# Neutral fraction of an ion beam in a charge-exchange cell

A retarding voltage at the wafer slows ions but leaves neutrals at full energy. The mean energy per particle arriving at the wafer therefore depends on the **neutral fraction** $F$, the share of fast beam particles that carry no charge. The problems below derive $F$ and apply it to an O$^+$ beam in oxygen gas.

**Conventions and premises**

- $\sigma_{10}$ is the cross-section for a fast singly charged ion to become neutral, and $\sigma_{01}$ is that for a fast neutral to become a singly charged ion. Both are positive, unless a problem sets one to zero, and both are counted per gas molecule.
- $\Sigma=\sigma_{10}+\sigma_{01}$.
- Fast particles have charge 0 or $+1$, and no other charge states occur. Slow ions made from the gas do not count as beam.
- The beam runs straight along $z$ at constant energy, so both cross-sections are constants. Each of them has one value for all particles of the given charge.
- The gas molecules are at rest, independently placed and unaffected by the beam.
- No particle is lost by scattering until Problem 6 adds a loss.

## Problem 1: The gas column

A cell has uniform gas density $n$ over a length $L$. At each end the density falls linearly to zero over a length $d$. Find the column $N=\int n(z)\,dz$ in terms of pressure $p$ and temperature $T$ for an ideal gas.

**Solution.** The uniform part contributes $nL$. Each end contributes

$$\int_0^d n\,\frac{z}{d}\,dz=\frac{nd}{2}.$$

The two ends together add $nd$. With $n=p/(k_BT)$, where $p$ is the pressure in the uniform part,

$$N=\frac{p\,(L+d)}{k_BT}.$$

The column is a number of molecules per area, so $\sigma N$ is dimensionless. At fixed temperature and fixed profile shape, $N$ is proportional to $p$.

## Problem 2: The balance equation

Derive the differential equation for $F$ as a function of the column $N$ already crossed. Show that the density profile enters through $N$ alone.

**Solution.** Take a layer of thickness $dz$, with column $dN=n(z)\,dz$. To first order in $dN$, an ion crossing it is neutralised with probability $\sigma_{10}\,dN$, and a neutral is ionised with probability $\sigma_{01}\,dN$. Two events in the same layer have a probability of order $(dN)^2$ and drop out as $dN\to0$.

The ion fraction is $1-F$, because there are two charge states and no losses. The gain and loss of neutrals in the layer give

$$dF=\sigma_{10}(1-F)\,dN-\sigma_{01}F\,dN .$$

Hence

$$\frac{dF}{dN}=\sigma_{10}-\Sigma F .$$

Neither $z$ nor $n(z)$ appears separately. Two cells with the same column and the same entering beam therefore deliver the same $F$, whatever their density profiles.

## Problem 3: Neutralisation without return

Set $\sigma_{01}=0$ and let a pure ion beam enter. Find the neutral fraction $G(N)$. Then show that $G$ lies above the true $F$ when $\sigma_{01}>0$ and $N>0$.

**Solution.** With $\sigma_{01}=0$ the ion fraction obeys $d(1-G)/dN=-\sigma_{10}(1-G)$ and starts at 1. Thus

$$G=1-e^{-\sigma_{10}N},$$

which tends to 1 for a thick column.

For the comparison, let $D=G-F$. Subtracting the two balance equations gives

$$\frac{dD}{dN}=-\sigma_{10}D+\sigma_{01}F,\qquad D(0)=0 .$$

Multiplying by $e^{\sigma_{10}N}$ and integrating,

$$D(N)=\sigma_{01}\int_0^N e^{-\sigma_{10}(N-N')}F(N')\,dN' .$$

Since $F(0)=0$ and $dF/dN=\sigma_{10}>0$ there, $F$ is positive just behind the entrance. It cannot return to zero, because its slope at $F=0$ would again be $\sigma_{10}>0$. The integral is therefore positive, and $G>F$. Leaving out reionisation overstates the neutral fraction.

## Problem 4: The neutral fraction with reionisation

Solve the balance equation for an entering neutral fraction $f$. Specialise to a pure ion beam, and find the limits of thin and thick columns.

**Solution.** Multiply the balance equation by $e^{\Sigma N}$:

$$\frac{d}{dN}\left(Fe^{\Sigma N}\right)=\sigma_{10}e^{\Sigma N}.$$

Integrating from 0 to $N$ and dividing by $e^{\Sigma N}$,

$$F(N)=F_\infty+(f-F_\infty)e^{-\Sigma N},\qquad F_\infty=\frac{\sigma_{10}}{\sigma_{10}+\sigma_{01}} .$$

A pure ion beam has $f=0$, which gives the central result:

$$\boxed{F(N)=\frac{\sigma_{10}}{\sigma_{10}+\sigma_{01}}\left[1-e^{-(\sigma_{10}+\sigma_{01})N}\right]}$$

*Thin column.* Expanding the exponential,

$$F=\sigma_{10}N-\tfrac12\sigma_{10}\Sigma N^2+\dots$$

The first term counts single neutralisations. The second subtracts ions that were already neutralised and neutrals that were ionised again.

*Thick column.* $F$ rises towards $F_\infty$, which is below 1 because $\sigma_{01}>0$. At $F=F_\infty$ the two conversion rates balance: $\sigma_{10}(1-F_\infty)=\sigma_{01}F_\infty$.

The approach to saturation is governed by the sum $\Sigma$, while the saturation value depends on the ratio $\sigma_{01}/\sigma_{10}$.

*Neutrals entering.* For $f=1$ the ion fraction behind the column is

$$1-F=\frac{\sigma_{01}}{\Sigma}\left(1-e^{-\Sigma N}\right).$$

Gas behind a deflector that has removed all ions thus creates new ones.

## Problem 5: Using the result backwards

(a) Which column gives a chosen neutral fraction $F_*$ from a pure ion beam?

(b) The neutral fraction is $F_1$ at column $N$ and $F_2$ at column $2N$. Find both cross-sections.

(c) For a fixed small error in the ratio $R=F_2/F_1$, which $N$ gives the smallest error in $\Sigma$?

**Solution.** (a) Solving the boxed result for $N$,

$$N_*=-\frac1\Sigma\ln\left(1-\frac{F_*}{F_\infty}\right),\qquad 0\le F_*<F_\infty .$$

A target at or above $F_\infty$ has no finite solution. For $F_*=qF_\infty$ with $0\le q<1$, the column is $-\ln(1-q)/\Sigma$.

(b) Write $s=e^{-\Sigma N}$. Then $F_1=F_\infty(1-s)$ and $F_2=F_\infty(1-s^2)$, so

$$R=\frac{F_2}{F_1}=1+s .$$

This gives

$$\Sigma=-\frac{\ln(R-1)}{N},\qquad F_\infty=\frac{F_1}{2-R}=\frac{F_1^2}{2F_1-F_2}.$$

The separate cross-sections follow as $\sigma_{10}=\Sigma F_\infty$ and $\sigma_{01}=\Sigma(1-F_\infty)$. Readings that fit the model satisfy $1<R<2$ and $F_\infty<1$.

(c) To first order, an error $\delta R$ shifts the sum by

$$\delta\Sigma=-\frac{\delta R}{(R-1)N}=-\frac{e^{\Sigma N}}{N}\,\delta R .$$

The factor $e^{\Sigma N}/N$ has logarithmic derivative $\Sigma-1/N$. This is negative below $N=1/\Sigma$ and positive above it, so the minimum lies at $N=1/\Sigma$. In a much thicker column both readings are close to saturation, and the exponential amplifies the error.

## Problem 6: Adding a scattering loss

Let collisions also deflect particles out of the accepted beam, with cross-section $\sigma_\ell>0$ for both charge states and no return. Find the neutral fraction of the transmitted beam, the neutral yield per entering ion, and the column that maximises this yield.

**Solution.** Let $n_1$ and $n_0$ be the numbers of transmitted ions and neutrals per entering ion. They obey

$$\frac{dn_1}{dN}=-(\sigma_{10}+\sigma_\ell)n_1+\sigma_{01}n_0,$$

$$\frac{dn_0}{dN}=\sigma_{10}n_1-(\sigma_{01}+\sigma_\ell)n_0 .$$

Their sum decays as $n_0+n_1=e^{-\sigma_\ell N}$. Inserting $n_0=e^{-\sigma_\ell N}F$ in the second equation removes $\sigma_\ell$ and returns the balance equation of Problem 2. The fraction $F=n_0/(n_0+n_1)$ therefore keeps its boxed form.

If the loss cross-sections differ, $\sigma_{\ell1}$ for ions and $\sigma_{\ell0}$ for neutrals, the quotient rule gives instead

$$\frac{dF}{dN}=\sigma_{10}-\Sigma F+(\sigma_{\ell1}-\sigma_{\ell0})F(1-F).$$

The boxed result thus survives equal losses, but unequal losses change it.

For equal losses the neutral yield is

$$Y(N)=F_\infty e^{-\sigma_\ell N}\left(1-e^{-\Sigma N}\right).$$

Setting $dY/dN=0$ gives $(\Sigma+\sigma_\ell)e^{-\Sigma N}=\sigma_\ell$, so

$$N_{\rm opt}=\frac1\Sigma\ln\left(1+\frac{\Sigma}{\sigma_\ell}\right).$$

The derivative is positive below this column and negative above it, so this is the maximum.

A current measurement needs care here. The transmitted ion current is $I=I_0e^{-\sigma_\ell N}(1-F)$, where $I_0$ is the entering current. Reading $1-I/I_0$ as the neutral fraction counts lost particles as neutrals and overstates $F$.

## Problem 7: O$^+$ in oxygen gas

A pure O$^+$ beam of 5000 eV enters a grounded, field-free cell filled with O$_2$ at 0.5 Pa and 300 K. The uniform part is 18 cm long. The model assumes

- end regions of length $d=$ 2 cm each;
- $\sigma_{10}=$ 10⁻¹⁵ cm² and $\sigma_{01}=$ 10⁻¹⁶ cm² at this beam energy;
- $\sigma_\ell=$ 5 × 10⁻¹⁷ cm² for both charge states, used in part (d) alone.

The resulting fractions and yields belong to this model, since the cross-sections are assumed.

(a) Check the premise of a gas at rest, and find the column.

(b) Find the neutral fraction and its dependence on pressure.

(c) Which pressure gives a fraction 0.95 of the saturation value?

(d) Include the loss and find the best pressure for the neutral yield.

(e) The wafer is biased at $U=+$4000 V relative to the cell. Find the energies and angles at the wafer for particles that leave the cell at 1° to the wafer normal.

(f) Instead of the bias, a deflector behind the cell removes all ions. The neutrals then cross 50 cm of O$_2$ at 0.01 Pa and 300 K. What ion fraction reaches the grounded wafer?

**Solution.** (a) With an oxygen atom mass of 15.999 amu and Newtonian kinetic energy, the beam speed is $v=\sqrt{2E/m}=$ 2.46 × 10⁵ m/s. The root-mean-square thermal speed of O$_2$ is 484 m/s, which is 0.00197 of $v$.

For a molecule of speed $u$, the relative speed differs from $v$ by at most $u$. At fixed cross-section, the collision probability per length is proportional to the mean relative speed divided by $v$. Thermal motion therefore changes it by a relative amount of at most 0.00197, because the mean thermal speed does not exceed the root-mean-square value.

Problem 1 gives a density of 1.21 × 10¹⁴ cm⁻³ and a column of $N=$ 2.41 × 10¹⁵ cm⁻².

(b) The exponent is $\Sigma N=$ 2.66, and the saturation value is $F_\infty=$ 0.909. The boxed result gives

$F=$ **0.845**.

The remaining fraction, 0.155, leaves the cell as ions. The table compares the result with two shorter estimates, the single-collision term $\sigma_{10}N$ and the one-way formula $G$.

| $p$ (Pa) | $\Sigma N$ | $\sigma_{10}N$ | $G$ | $F$ |
|---|---|---|---|---|
| 0.125 | 0.664 | 0.604 | 0.453 | 0.441 |
| 0.250 | 1.33 | 1.21 | 0.701 | 0.668 |
| 0.5 | 2.66 | 2.41 | 0.911 | 0.845 |
| 1 | 5.31 | 4.83 | 0.992 | 0.905 |

At the working pressure $\sigma_{10}N$ exceeds 1 and cannot be a fraction. $G$ stays below 1 but lies above $F$ in every row, as Problem 3 requires.

The neutral fraction behind the cell is plotted against pressure with and without reionisation, for a pure O$^+$ beam at 300 K with the cell lengths and cross-sections held fixed. The two curves start out together at low pressure, then separate as $F$ levels off at $F_\infty=$ 0.909 while $G$ continues towards 1.

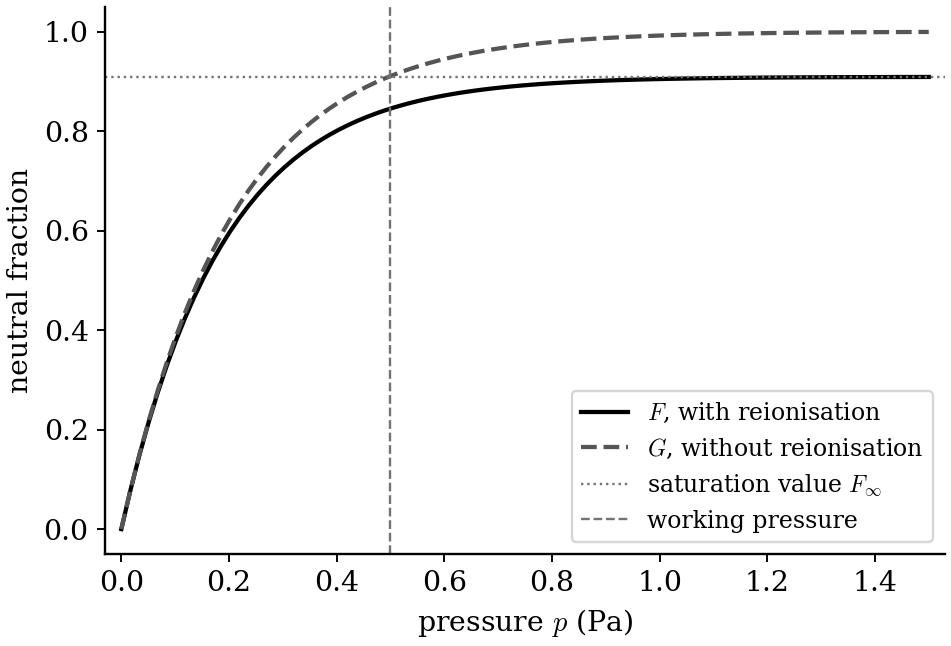

(c) Problem 5(a) gives $N=-\ln(1-q)/\Sigma=$ 2.72 × 10¹⁵ cm⁻². This corresponds to a pressure of 0.564 Pa and a neutral fraction of 0.864.

(d) At the working pressure the neutral yield is $Y=$ 0.749 per entering ion. The best column is 2.85 × 10¹⁵ cm⁻², reached at 0.590 Pa, and the yield there is 0.754. Beyond this pressure the added loss outweighs the added neutralisation.

(e) Take charge transfer to leave the energy and direction of the fast particle unchanged, the field in front of the wafer to be normal to its surface, and the space behind the cell to be free of collisions. Neutrals then arrive with 5000 eV at 1°. Ions arrive with

$$E_i=E-eU,$$

which is 1000 eV. Their momentum parallel to the wafer is conserved, so

$$\sin\theta_i=\sin\theta\,\sqrt{\frac{E}{E-eU}},$$

provided that $E\cos^2\theta>eU$, a condition met here. The ion angle is 2.24°.

The mean energy per arriving particle is

$$\bar E=FE+(1-F)(E-eU)=E-(1-F)eU,$$

or 4380 eV. Neutrals carry a fraction 0.965 of the arriving energy. The bias sets the ion energy, but it moves the mean energy by $(1-F)eU$ instead of $eU$.

(f) The column behind the deflector is 1.21 × 10¹⁴ cm⁻². The neutral-entry formula of Problem 4 gives an ion fraction of

$$\frac{\sigma_{01}}{\Sigma}\left(1-e^{-\Sigma N_r}\right),$$

which equals 0.0113. With these cross-sections, lowering the pressure behind the deflector lowers this fraction, while the neutral fraction delivered by the cell itself is set by the cell's own column.